# Standard potential of dissociative reduction and cleavage of the radical anion

## Result

Let a molecule RX take up one electron and break its R–X bond, giving a radical R• and an anion X⁻. The standard potential $E_d$ of the couple RX/(R• + X⁻) obeys

$$F E_d = -D + T\,\Delta S + F E_X .$$

If the electron is first held in a radical anion RX•⁻, the later cleavage RX•⁻ → R• + X⁻ has the standard Gibbs energy

$$\Delta G_c = D - T\,\Delta S + F\,(E_{RX} - E_X) = F\,(E_{RX} - E_d).$$

A weak bond, a positive $E_X$ and a negative $E_{RX}$ each lower $\Delta G_c$ when the other quantities are fixed. A negative $\Delta G_c$ means that the concerted path, in which electron uptake and bond breaking form one step, has a larger standard driving force than the formation of the radical anion.

For diphenyl disulfide, PhS–SPh, both fragments are phenylthiyl: R• and X• are PhS•, and X⁻ is the thiolate PhS⁻.

## Symbols and conventions

- $D$ is the standard enthalpy and $\Delta S$ the standard entropy of the homolysis RX → R• + X• in the solvent, here acetonitrile.
- $E_X$ is the standard potential of X•/X⁻, and $E_{RX}$ that of RX/RX•⁻.
- All potentials are reduction potentials against one reference electrode, which has the temperature of the cell.
- The standard concentration of each solute is $c^\circ = 1$ mol/L. The solutions are ideal, so that concentrations divided by $c^\circ$ stand for activities.
- $F$ is the Faraday constant, $R$ in $RT$ the gas constant. Energies are molar.
- The symbol $\delta$ denotes the new value minus the old one.

## Rules of response

At fixed temperature the two results are linear in their parameters, so finite changes obey

$$F\,\delta E_d = -\delta D + T\,\delta(\Delta S) + F\,\delta E_X ,$$

$$\delta \Delta G_c = \delta D - T\,\delta(\Delta S) + F\,(\delta E_{RX} - \delta E_X).$$

When the temperature changes, write $a_X = dE_X/dT$ and $a_{RX} = dE_{RX}/dT$. For constant $D$, $\Delta S$, $a_X$ and $a_{RX}$,

$$\frac{dE_d}{dT} = \frac{\Delta S}{F} + a_X , \qquad \frac{d\Delta G_c}{dT} = -\Delta S + F\,(a_{RX} - a_X).$$

## Proof

**Dissociative reduction.** Split the reaction into two steps:

1. RX → R• + X•, with $\Delta G_h = D - T\,\Delta S$.
2. X• + e⁻ → X⁻, with $\Delta G = -F E_X$.

The radical X• cancels in the sum, which is RX + e⁻ → R• + X⁻. Gibbs energy is a state function, so

$$-F E_d = D - T\,\Delta S - F E_X .$$

A change of sign gives the first result. The Gibbs energies $-FE$ are counted from the zero set by the reference electrode, so all potentials must refer to the same one.

**Cleavage.** Subtract RX + e⁻ → RX•⁻, whose Gibbs energy is $-F E_{RX}$, from the dissociative reduction. What remains is RX•⁻ → R• + X⁻, with

$$\Delta G_c = -F E_d + F E_{RX}.$$

Inserting $E_d$ gives the second result. The electron has cancelled, and with it the choice of reference electrode.

**Driving force.** At an electrode potential $E$, a one-electron reduction of standard potential $E^\circ$ has the Gibbs energy $F(E - E^\circ)$ for solutes in their standard states. The value for the concerted path minus that for forming the radical anion is

$$F(E - E_d) - F(E - E_{RX}) = F(E_{RX} - E_d) = \Delta G_c .$$

The electrode potential drops out. The sign of $\Delta G_c$ therefore ranks the two driving forces at every $E$.

**Temperature.** Differentiating $E_d = E_X - (D - T\,\Delta S)/F$ gives the first slope. Differentiating $\Delta G_c$ gives the second. Both potentials carry their own temperature dependence into the result.

## Question

Diphenyl disulfide is dissolved in acetonitrile at 298.15 K. How do $E_d$ and $\Delta G_c$ respond, in sign and size, to each of these changes, made one at a time?

1. The S–S bond is weakened.
2. A substituent is placed on both rings.
3. A cation that binds the thiolate is added.
4. The solution is warmed.
5. The thiolate concentration is raised tenfold.

The starting point is a model of this solution with four assumed parameters: $D$ = 200 kJ/mol, $\Delta S$ = 150 J/(mol K), $E_X$ = 0.10 V and $E_{RX}$ = −1.40 V. The numerical results below belong to this model.

The homolysis costs $\Delta G_h$ = 155 kJ/mol. Hence $E_d$ = -1.509 V and $\Delta G_c$ = 10.5 kJ/mol. Cleavage is uphill under standard conditions, and $E_d$ lies below $E_{RX}$. Forming the radical anion thus has the larger standard driving force at the start.

A shift of 1 V corresponds to 96.5 kJ/mol.

## Change 1: a weaker bond

**Reasoning.** Less energy is spent on breaking the bond, so dissociative reduction becomes easier and $E_d$ rises. The radical anion is separated from its fragments by the same bond term, so $\Delta G_c$ falls by the full decrease in $D$. Let the assumed decrease be 20 kJ/mol, with $\Delta S$, $E_X$ and $E_{RX}$ fixed. This is about one fifth of the energy that corresponds to 1 V, so $E_d$ should rise by about one fifth of a volt.

**Calculation.** With $\delta D < 0$,

$$\delta E_d = -\frac{\delta D}{F}, \qquad \delta\Delta G_c = \delta D .$$

The potential rises by 207 mV, to -1.302 V. The cleavage energy becomes −9.45 kJ/mol. Its sign has changed: cleavage is now downhill, and the concerted path has the larger standard driving force.

## Change 2: a substituent on both rings

**Reasoning.** A substituent can act on the thiyl couple and on the disulfide couple at once. Take an assumed substituent that raises $E_X$ by 0.20 V and $E_{RX}$ by 0.30 V, and leaves $D$ and $\Delta S$ unchanged. The potential $E_d$ contains $E_X$ but not $E_{RX}$, so it rises by the shift of $E_X$.

The cleavage energy contains the difference of the two potentials. The substituent stabilises the radical anion relative to the disulfide more than it stabilises the thiolate relative to thiyl. Cleavage must become harder, although dissociative reduction becomes easier.

**Calculation.** The rules give

$$\delta E_d = \delta E_X , \qquad \delta\Delta G_c = F\,(\delta E_{RX} - \delta E_X).$$

Thus $E_d$ rises by 200 mV, while $\Delta G_c$ increases by 9.65 kJ/mol, to 20.2 kJ/mol. A higher $E_d$ does not by itself show that the concerted path has gained on the formation of the radical anion. What counts is its distance from $E_{RX}$.

## Change 3: a cation that binds the thiolate

**Reasoning.** Let a cation M⁺ form a 1:1 complex with PhS⁻, and let it bind neither the disulfide, nor its radical anion, nor thiyl. Binding removes free thiolate, a product of both reactions. It therefore favours dissociative reduction and cleavage by the same energy.

The assumed binding constant is $K_M$ = 20000, referred to $c^\circ$, and the assumed concentration of free M⁺ is held at 0.1 mol/L. The ratio of total to free thiolate then lies between three and four powers of ten. Each power of ten is worth 59.2 mV at this temperature, so the rise of the potential should lie between three and four times that value.

**Calculation.** With $m = [\mathrm{M^+}]/c^\circ$, the total thiolate concentration is

$$c_t = [\mathrm{PhS^-}] + [\mathrm{MSPh}] = [\mathrm{PhS^-}]\,(1 + K_M m).$$

Put $[\mathrm{PhS^-}] = c_t/(1 + K_M m)$ into the Nernst equation of the thiyl couple:

$$E = E_X + \frac{RT}{F}\ln(1 + K_M m) + \frac{RT}{F}\ln\frac{[\mathrm{PhS^\bullet}]}{c_t}.$$

The first two terms form a conditional potential, which refers to total thiolate. It takes the place of $E_X$ in both results, so that

$$\delta E_d = \frac{RT}{F}\ln(1 + K_M m), \qquad \delta\Delta G_c = -RT\ln(1 + K_M m).$$

The conditional $E_d$ lies 195 mV above the original value. The conditional cleavage energy is −8.29 kJ/mol, which is negative. The cation thus reverses the sign of the cleavage energy without any change in the bond.

## Change 4: a higher temperature

**Reasoning.** Homolysis turns one particle into two, and in the model its entropy is positive. Warming therefore lowers $\Delta G_h$ and tends to raise $E_d$. The term $\Delta S/F$ amounts to 1.55 mV/K.

The potential of the thiyl couple also moves. Its assumed coefficient is $a_X$ = −0.6 mV/K, and that of the disulfide couple is assumed to be $a_{RX}$ = −0.4 mV/K. The negative $a_X$ opposes the bond term but is smaller in magnitude, so $E_d$ still rises. For cleavage, the difference $a_{RX} - a_X$ is positive and offsets part of the entropy gain. The energy $\Delta G_c$ should fall, but by less than $\Delta S$ alone would suggest.

**Calculation.** Warm the cell, including its reference electrode, from 298.15 K to 323.15 K. With constant coefficients,

$$\delta E_d = \left(\frac{\Delta S}{F} + a_X\right)\delta T ,$$

$$\delta\Delta G_c = \left[-\Delta S + F\,(a_{RX} - a_X)\right]\delta T .$$

The potential rises by 23.9 mV. If $E_X$ were wrongly kept fixed, the predicted rise would be 38.9 mV. The cleavage energy changes by −3.27 kJ/mol, to 7.28 kJ/mol. It remains positive, so this warming does not reverse the order of the driving forces.

## Change 5: more thiolate

**Reasoning.** A concentration is not a standard-state quantity. Adding thiolate changes neither $E_d$ nor $\Delta G_c$. It does change the equilibrium potential of the solution, because PhS⁻ is a product of the reduction. More product makes the reduction less favourable, so the equilibrium potential falls. One thiolate appears per electron, so a tenfold increase should cost one power of ten in the Nernst equation.

**Calculation.** For the dissociative couple,

$$E_{eq} = E_d - \frac{RT}{F}\ln\frac{[\mathrm{PhS^\bullet}]\,[\mathrm{PhS^-}]}{[\mathrm{PhSSPh}]\,c^\circ}.$$

Keep the disulfide concentration fixed and let homolysis be at equilibrium. Then

$$\frac{[\mathrm{PhS^\bullet}]^2}{[\mathrm{PhSSPh}]\,c^\circ} = e^{-\Delta G_h/RT}$$

fixes the thiyl concentration as well. Raising the thiolate concentration from 0.001 mol/L to 0.01 mol/L shifts $E_{eq}$ by −59.2 mV.

The two-electron reaction PhSSPh + 2e⁻ → 2PhS⁻ gives the same shift. Its standard potential is $E_2 = E_X - \Delta G_h/(2F)$, and

$$E_{eq} = E_2 + \frac{RT}{2F}\ln\frac{[\mathrm{PhSSPh}]\,c^\circ}{[\mathrm{PhS^-}]^2}.$$

The square of the thiolate concentration cancels the factor 2 in the denominator.

The position of the cleavage equilibrium responds too:

$$\frac{[\mathrm{PhS^\bullet}]}{[\mathrm{PhSSPh^{\bullet-}}]} = e^{-\Delta G_c/RT}\,\frac{c^\circ}{[\mathrm{PhS^-}]}.$$

This ratio falls from 14.2 to 1.42. It exceeds 1 in both solutions although $\Delta G_c$ is positive, because the thiolate is far more dilute than in its standard state.

## Summary of the responses

| Change | $\delta E_d$ / mV | $\delta\Delta G_c$ / (kJ/mol) | New $\Delta G_c$ / (kJ/mol) |
|---|---:|---:|---:|
| Weaker bond | 207 | −20.0 | −9.45 |
| Substituent on both rings | 200 | 9.65 | 20.2 |
| Thiolate-binding cation (conditional values) | 195 | −18.8 | −8.29 |
| Higher temperature | 23.9 | −3.27 | 7.28 |
| Tenfold thiolate | 0 | 0 | 10.5 |

The first three rows have similar shifts of $E_d$, but the substituent raises $\Delta G_c$ while the other two changes lower it. The bond and the cation act through terms that $E_d$ and $\Delta G_c$ share with opposite sign. The substituent also moves $E_{RX}$, which enters $\Delta G_c$ but not $E_d$.

## How large a change reverses the order?

The two driving forces are equal when $\Delta G_c = 0$, that is, when $E_d = E_{RX}$. Starting from the original model at 298.15 K, each of the following single changes reaches this point:

- a decrease of $D$ by 10.5 kJ/mol;
- a shift of $E_{RX}$ by −109 mV, with $E_X$ fixed;
- a shift of $E_X$ by 109 mV, with $E_{RX}$ fixed;
- a free cation concentration of 0.00348 mol/L, with the binding constant of change 3.

The last value follows from setting the conditional cleavage energy to zero:

$$m = \frac{e^{\Delta G_c/RT} - 1}{K_M}.$$

It is less than one tenth of the concentration used in change 3, which explains why the sign had already reversed there. Adding free thiolate cannot reach this point, since it leaves both standard quantities unchanged.

The conditional $E_d$ is nearly flat at low cation concentration, then rises and crosses $E_{RX}$ at 0.00348 mol/L, beyond which the concerted path has the larger driving force. The figure plots both potentials against the free cation concentration on a logarithmic scale, with $T$ = 298.15 K, $K_M$ = 20000 and the original values of $D$, $\Delta S$, $E_X$ and $E_{RX}$ held fixed.

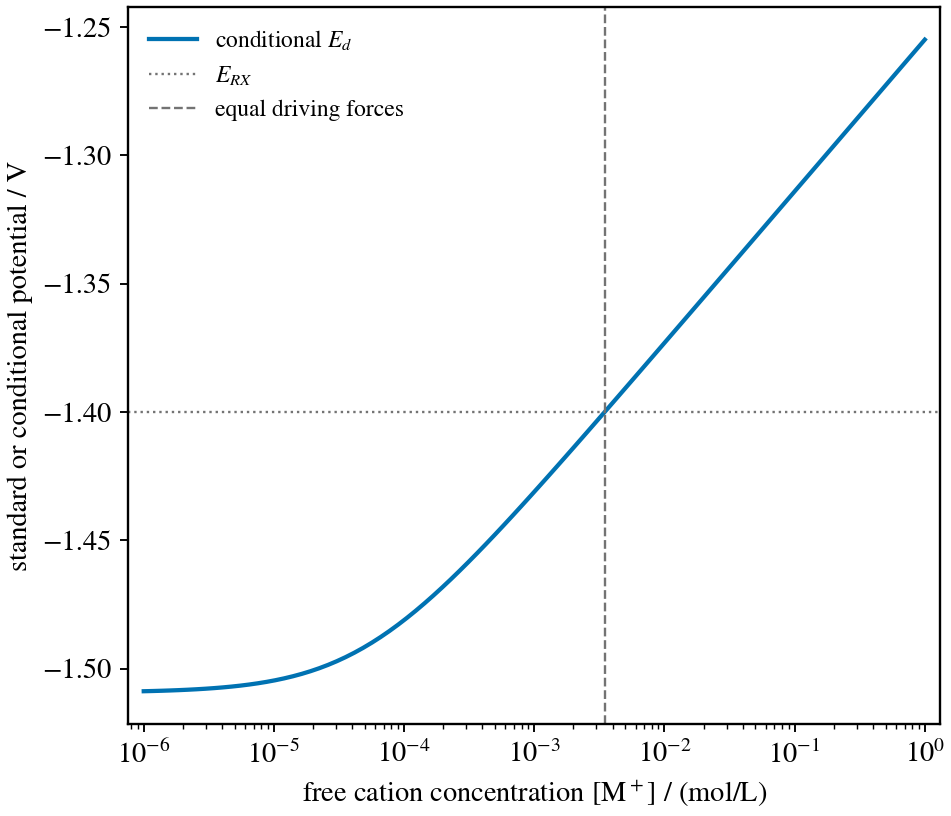

